# Ohmic coupling: the orthogonality catastrophe and the power-law edge

Photoemission from a 2p level of an aluminium wiring line leaves a core hole, and the conduction electrons respond by forming electron–hole pairs. The model below turns this response into a line shape. Cover the text after each **Predict** prompt and commit to an answer before reading on.

## 1. Premises and conventions

- One 2p sublevel is considered. The operator $d^\dagger$ creates the hole, and $d^\dagger d$ is conserved, so the hole does not decay.
- The metal's excitations are independent bosons with operators $b_q$ and angular frequencies $\omega_q>0$, coupled linearly to the hole with real $g_q$:

$$H=E_0\,d^\dagger d+\sum_q\hbar\omega_q b_q^\dagger b_q+d^\dagger d\sum_q\hbar g_q(b_q+b_q^\dagger).$$

- Before photoemission there is no hole, and the bosons are in equilibrium at temperature $T$.
- The coherence $G$, written without a prefactor $-i$, and the spectral function $A$ are

$$G(t)=\langle d(t)d^\dagger(0)\rangle,\qquad A(\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}dt\,e^{i\omega t}G(t).$$

Here $\hbar\omega$ is the energy left in the metal. Since $G(0)=1$, the area under $A$ is 1.

- The coupling is summarised by the spectral density

$$J(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q).$$

With this normalisation $J$ is a frequency.

## 2. Why the coupling is Ohmic

Let the density of states per spin be a constant $N_F$ near the Fermi energy. Let the hole create each spin-conserving pair with the same real matrix element $V$, and let each pair count as one boson, so that $\hbar g_q=V$.

**Predict:** how does the number of available pairs per unit energy grow with the pair energy $E$?

A pair needs an electron at height $x$ above the Fermi energy and an empty state at depth $y$ below it, with $x+y=E$. The number of pairs per spin with energy below $E$ is

$$N_F^2\int_0^E dx\int_0^{E-x}dy=\frac{N_F^2E^2}{2}.$$

Its derivative is $N_F^2E$, so the growth is linear. Two spins and $E=\hbar\omega$ give

$$J(\omega)\,d\omega=2\left(\frac V\hbar\right)^2N_F^2\,\hbar\omega\,\hbar\,d\omega
\quad\Rightarrow\quad J(\omega)=a\,\omega,\qquad a=2(VN_F)^2 .$$

A spectral density linear in $\omega$ is called Ohmic. At high frequency the model is closed by an exponential cutoff, which is a further premise:

$$J(\omega)=a\,\omega\,e^{-\omega/\omega_c},\qquad a>0.$$

## 3. One mode solved

Start with a single mode and drop the index $q$. With the hole present, the Hamiltonian is $E_0+\hbar\omega b^\dagger b+\hbar g(b+b^\dagger)$.

**Predict:** what does the linear term do to the oscillator: change its frequency, or shift its origin?

Complete the square with $\lambda=g/\omega$:

$$\hbar\omega b^\dagger b+\hbar g(b+b^\dagger)=\hbar\omega(b^\dagger+\lambda)(b+\lambda)-\hbar\omega\lambda^2 .$$

The origin shifts, the frequency stays, and the energy falls by $\hbar g^2/\omega$. The displacement operator $D(\alpha)=\exp(\alpha b^\dagger-\alpha^*b)$ obeys $D^\dagger(\alpha)\,b\,D(\alpha)=b+\alpha$. The shifted oscillator is therefore $D^\dagger(\lambda)\,\hbar\omega b^\dagger b\,D(\lambda)$.

In $G(t)$ the system evolves forward with the hole and backward without it. Writing $h=\hbar\omega b^\dagger b$,

$$G(t)=e^{-iE_0t/\hbar+i\lambda^2\omega t}\left\langle e^{iht/\hbar}D^\dagger(\lambda)e^{-iht/\hbar}D(\lambda)\right\rangle .$$

Under this evolution $b\to be^{-i\omega t}$, which turns $D^\dagger(\lambda)$ into $D(-\lambda e^{i\omega t})$. The product rule

$$D(\alpha)D(\beta)=D(\alpha+\beta)\,e^{(\alpha\beta^*-\alpha^*\beta)/2}$$

then gives

$$D(-\lambda e^{i\omega t})D(\lambda)=D\big(\lambda(1-e^{i\omega t})\big)\,e^{-i\lambda^2\sin\omega t}.$$

For a harmonic oscillator in equilibrium, an operator $X$ linear in $b$ and $b^\dagger$ satisfies $\langle e^X\rangle=e^{\langle X^2\rangle/2}$. Hence

$$\langle D(\gamma)\rangle=\exp\left[-\frac{|\gamma|^2}{2}\coth\frac{\hbar\omega}{2k_BT}\right].$$

Here $|\gamma|^2=2\lambda^2(1-\cos\omega t)$, so the single-mode result is

$$G(t)=e^{-iE_0t/\hbar+i\lambda^2\omega t}\exp\left\{-\lambda^2\left[(1-\cos\omega t)\coth\frac{\hbar\omega}{2k_BT}+i\sin\omega t\right]\right\}.$$

## 4. Many modes: the cumulant

Independent modes multiply, so their exponents add. Since $\lambda_q^2=g_q^2/\omega_q^2$, the sum over modes becomes an integral over $J(\omega)/\omega^2$:

$$G(t)=e^{-i\omega_{\rm th}t}e^{-\Phi(t)},$$

$$\Phi(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\left[(1-\cos\omega t)\coth\frac{\hbar\omega}{2k_BT}+i\sin\omega t\right].$$

The threshold frequency contains the summed energy gain:

$$\omega_{\rm th}=\frac{E_0}\hbar-\int_0^\infty d\omega\,\frac{J(\omega)}\omega=\frac{E_0}\hbar-a\omega_c .$$

The integral for $\Phi$ converges at low frequency, because $1-\cos\omega t$ vanishes as $\omega^2$.

## 5. The quasiparticle weight vanishes

At $T=0$ the bracket in $\Phi$ equals $1-e^{-i\omega t}$. For a discrete set of modes,

$$e^{-\Phi(t)}=Z\exp\Big(\sum_q\lambda_q^2e^{-i\omega_qt}\Big),\qquad Z=\exp\Big(-\sum_q\lambda_q^2\Big).$$

The leading 1 in the expansion of the second exponential gives a sharp line at $\omega_{\rm th}$ with weight $Z$. The higher terms give satellites with one, two or more bosons. The weight $Z$ is also the squared overlap between the boson ground states without and with the hole.

**Predict:** with Ohmic coupling, does $Z$ stay finite when the lowest boson frequency goes to zero?

Keep the modes above a frequency $\omega_0$. Then

$$Z(\omega_0)=\exp\left[-a\int_{\omega_0}^\infty\frac{d\omega}\omega e^{-\omega/\omega_c}\right]=\exp\left[-aE_1(\omega_0/\omega_c)\right].$$

The exponential integral has the expansion $E_1(x)=-\gamma_E-\ln x+O(x)$, where $\gamma_E$ is Euler's constant. For $\omega_0\ll\omega_c$ this gives

$$Z(\omega_0)\simeq\left(e^{\gamma_E}\frac{\omega_0}{\omega_c}\right)^a\;\longrightarrow\;0\qquad(\omega_0\to0).$$

The mean number of bosons in the displaced state, $\sum_q\lambda_q^2$, diverges logarithmically. The two ground states become orthogonal although each mode is displaced by a finite amount. This is the orthogonality catastrophe.

## 6. Coherence at zero temperature

The sharp line has gone, so $|G|$ cannot settle at a finite plateau $Z$.

**Predict:** a logarithm in the exponent produced a power of $\omega_0$. What should replace the plateau in time?

Define

$$K(t)=\int_0^\infty\frac{d\omega}\omega e^{-\omega/\omega_c}(1-e^{-i\omega t}),$$

so that $\Phi=aK$. Differentiation removes the denominator:

$$\frac{dK}{dt}=i\int_0^\infty d\omega\,e^{-\omega(1/\omega_c+it)}=\frac{i\omega_c}{1+i\omega_ct}.$$

With $K(0)=0$, integration gives $K(t)=\ln(1+i\omega_ct)$ on the principal branch. Therefore

$$G(t)=e^{-i\omega_{\rm th}t}(1+i\omega_ct)^{-a},\qquad |G(t)|=(1+\omega_c^2t^2)^{-a/2}.$$

For $\omega_ct\gg1$ the coherence falls as

$$|G(t)|\simeq(\omega_ct)^{-a}.$$

This is the same exponent as in $Z(\omega_0)$, with $1/t$ in the place of $\omega_0$.

## 7. The edge in the spectrum

**Predict:** $G$ decays as $t^{-a}$. Which power of the distance from threshold should appear in $A$?

Let $\nu=\omega-\omega_{\rm th}$. Scaling suggests $\nu^{a-1}$, because one factor $1/\nu$ comes from the time integration. The gamma integral settles both the power and the prefactor:

$$\int_0^\infty d\nu\,\nu^{a-1}e^{-s\nu}=\Gamma(a)\,s^{-a},\qquad \mathrm{Re}\,s>0 .$$

Set $s=1/\omega_c+it$ and divide by $\Gamma(a)\omega_c^a$:

$$\int_0^\infty d\nu\,e^{-i\nu t}\,\frac{\nu^{a-1}e^{-\nu/\omega_c}}{\Gamma(a)\,\omega_c^a}=(1+i\omega_ct)^{-a}.$$

The right side is $G(t)e^{i\omega_{\rm th}t}$ for every real $t$. A Fourier transform determines an integrable density uniquely, so

$$A(\omega)=\frac{\nu^{a-1}e^{-\nu/\omega_c}}{\Gamma(a)\,\omega_c^a}\quad(\nu>0),\qquad A(\omega)=0\quad(\nu<0).$$

Three consequences follow.

**Shape.** For $0<a<1$ the spectrum diverges at threshold, yet its area is finite. The divergence is one-sided, so the line is asymmetric. Take a fixed photon energy, a constant transition matrix element and a photoelectron that leaves without further interaction. Energy conservation then places the tail at lower kinetic energy, which is higher binding energy.

**No hidden sharp line.** The fraction of the area within an energy $\epsilon$ of threshold is

$$W(\epsilon)=\frac1{\Gamma(a)}\int_0^{\epsilon/\hbar\omega_c}du\,u^{a-1}e^{-u}.$$

It tends to zero with $\epsilon$ as $(\epsilon/\hbar\omega_c)^a/\Gamma(1+a)$. A sharp line would have left a finite remainder, so this confirms $Z=0$.

**Centre of gravity.** The mean of $\nu$ is

$$\int_0^\infty d\nu\,\nu\,\frac{\nu^{a-1}e^{-\nu/\omega_c}}{\Gamma(a)\omega_c^a}=\frac{\Gamma(a+1)}{\Gamma(a)}\,\omega_c=a\omega_c .$$

This cancels the threshold shift found in section 4. The mean energy of the spectrum is therefore $E_0$, while its edge lies lower by $a\hbar\omega_c$.

## 8. Coherence at finite temperature

Now let $T>0$. The imaginary part of $\Phi$ does not depend on temperature, so the change is in $|G|$. Define the instantaneous decay rate

$$r(t)=-\frac{d}{dt}\ln|G(t)|=a\int_0^\infty d\omega\,e^{-\omega/\omega_c}\coth\left(\frac{\hbar\omega}{2k_BT}\right)\sin\omega t .$$

At $T=0$ the hyperbolic cotangent is 1, and section 6 gives $r=a\omega_c^2t/(1+\omega_c^2t^2)$, which approaches $a/t$.

**Predict:** thermal bosons at low frequency strengthen the dephasing. Does $r(t)$ still tend to zero at long times?

Separate the low-frequency part of the thermal factor:

$$\coth\frac{\hbar\omega}{2k_BT}=\frac{2k_BT}{\hbar\omega}+f(\omega).$$

The remainder $f$ is continuous and lies between 0 and 1, because $0<\coth y-1/y<1$ for $y>0$. Thus $f(\omega)e^{-\omega/\omega_c}$ is integrable. By the Riemann–Lebesgue lemma, its integral against $\sin\omega t$ vanishes as $t\to\infty$.

The first part contains

$$S(t)=\int_0^\infty d\omega\,e^{-\omega/\omega_c}\frac{\sin\omega t}{\omega}.$$

Its derivative is $\int_0^\infty d\omega\,e^{-\omega/\omega_c}\cos\omega t=\omega_c/(1+\omega_c^2t^2)$, and $S(0)=0$. Hence $S(t)=\arctan(\omega_ct)$, which tends to $\pi/2$. Collecting factors,

$$r(t)\;\longrightarrow\;\frac{2ak_BT}\hbar\cdot\frac\pi2=\frac{\pi ak_BT}\hbar .$$

The rate stays finite: the coherence amplitude $|G|$ decays exponentially at long times, up to factors that vary more slowly than an exponential. The squared amplitude $|G|^2$ decays at twice this rate.

**Predict:** what happens to the divergence of $A$ at threshold?

A positive limiting rate makes $|G|$ integrable over time. From the definition of $A$,

$$A(\omega)\le\frac1{2\pi}\int_{-\infty}^\infty dt\,|G(t)|<\infty .$$

Temperature therefore replaces the divergence by a finite maximum.

The two asymptotic rates, $a/t$ at zero temperature and $\pi ak_BT/\hbar$ at finite temperature, are equal at

$$t_\times=\frac{\hbar}{\pi k_BT}.$$

The coupling $a$ cancels, so this time is set by temperature alone.

## 9. Numerical illustration: a 2p line in a model aluminium wire

Take a model aluminium wiring line at 300 K with an assumed dimensionless coupling $VN_F=$ 0.25 and an assumed cutoff energy $\hbar\omega_c=$ 5 eV. The results belong to this model.

**Predict:** before reading the values, decide whether the edge diverges at $T=0$.

The coupling gives $a=2(VN_F)^2=$ 0.125. This lies below 1, so the zero-temperature edge diverges, with exponent $a-1=$ −0.875.

| Quantity | Formula | Value |
|---|---|---|
| Shift of the edge below $E_0$ | $a\hbar\omega_c$ | 0.625 eV |
| Area within 0.1 eV of the edge, $T=0$ | $W(\epsilon)$ | 0.650 |
| Factor by which $\omega_0$ must fall to halve $Z$, for $\omega_0\ll\omega_c$ | $2^{1/a}$ | 256 |
| Thermal decay rate times $\hbar$ | $\pi ak_BT$ | 10.2 meV |
| Thermal decay time of $\lvert G\rvert$ | $\hbar/(\pi ak_BT)$ | 64.8 fs |
| Crossover time | $\hbar/(\pi k_BT)$ | 8.10 fs |

More than half of the zero-temperature area lies within 0.1 eV of the edge, although no part of it is a sharp line. The thermal decay time exceeds the crossover time by the factor $1/a=$ 8.00.

The instantaneous decay rate $r(t)$ is plotted against time at 300 K and at zero temperature, with $VN_F=$ 0.25 and $\hbar\omega_c=$ 5 eV held fixed. The two curves run together at short times and separate around $t_\times$. Beyond it the zero-temperature rate keeps falling as $a/t$, while the thermal rate levels off at $\pi ak_BT/\hbar$.

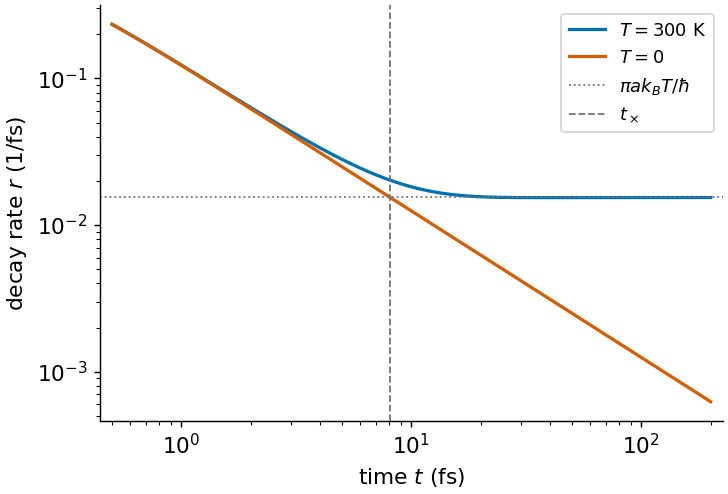

